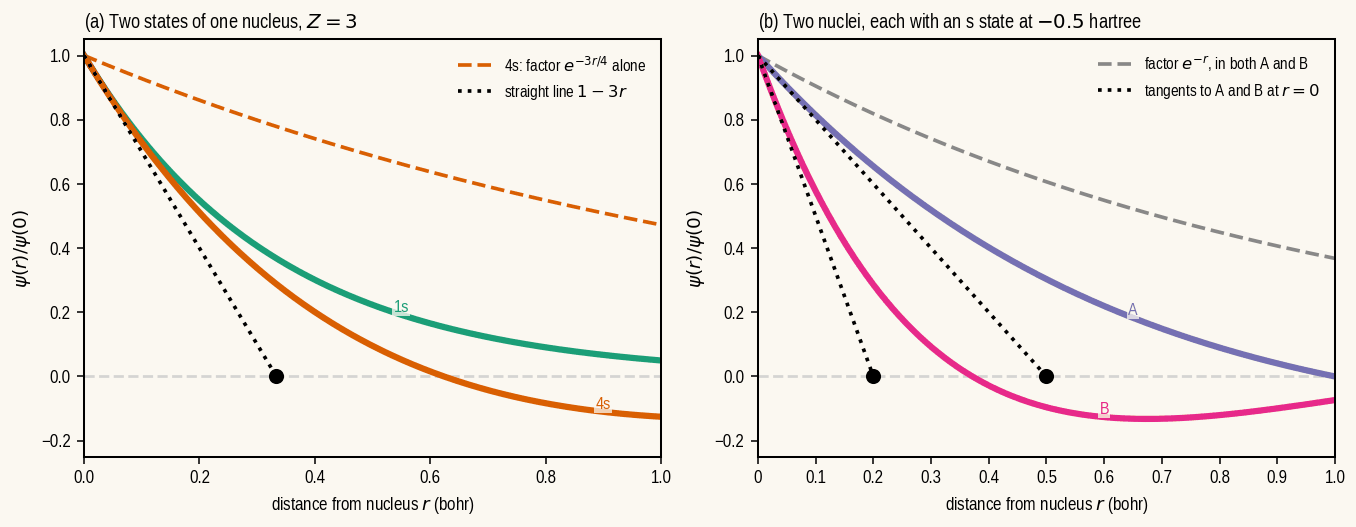

These are exact, non-relativistic s states of one electron and a point nucleus of charge $Z$, each scaled to 1 at the nucleus. Read them from the left edge.

**1. Follow the tangent to zero.** In (a), 1s and 4s leave along the same dotted line, although their energies differ by a factor of 16. Close to the nucleus, the $1/r$ part of the kinetic energy must cancel the Coulomb term $-Z/r$. The finite total energy has no say in this, so the starting slope is $-Z$ and the tangent reaches zero at $r=1/Z$ bohr. Use the black dot, not the curve's own zero.

**2. Read the charges in (b).** Take the reciprocal of each dot's position. That gives the nuclear charges of A and B, which their equal energies could not tell you.

**3. Use the dashed curve to find the level.** The exponential factor is $e^{-Zr/n}$, with $n$ the principal quantum number. Here it is $e^{-r}$, so $n=Z$ for both states. A polynomial factor supplies the rest of the starting slope.

**Now a new case.** An s state has its dot at 0.25 bohr and the exponential factor $e^{-2r}$. Find $Z$, $n$ and the energy.

*Answer:* $Z=1/0.25=4$, $n=4/2=2$, and $E=-Z^2/(2n^2)=-2$ hartree.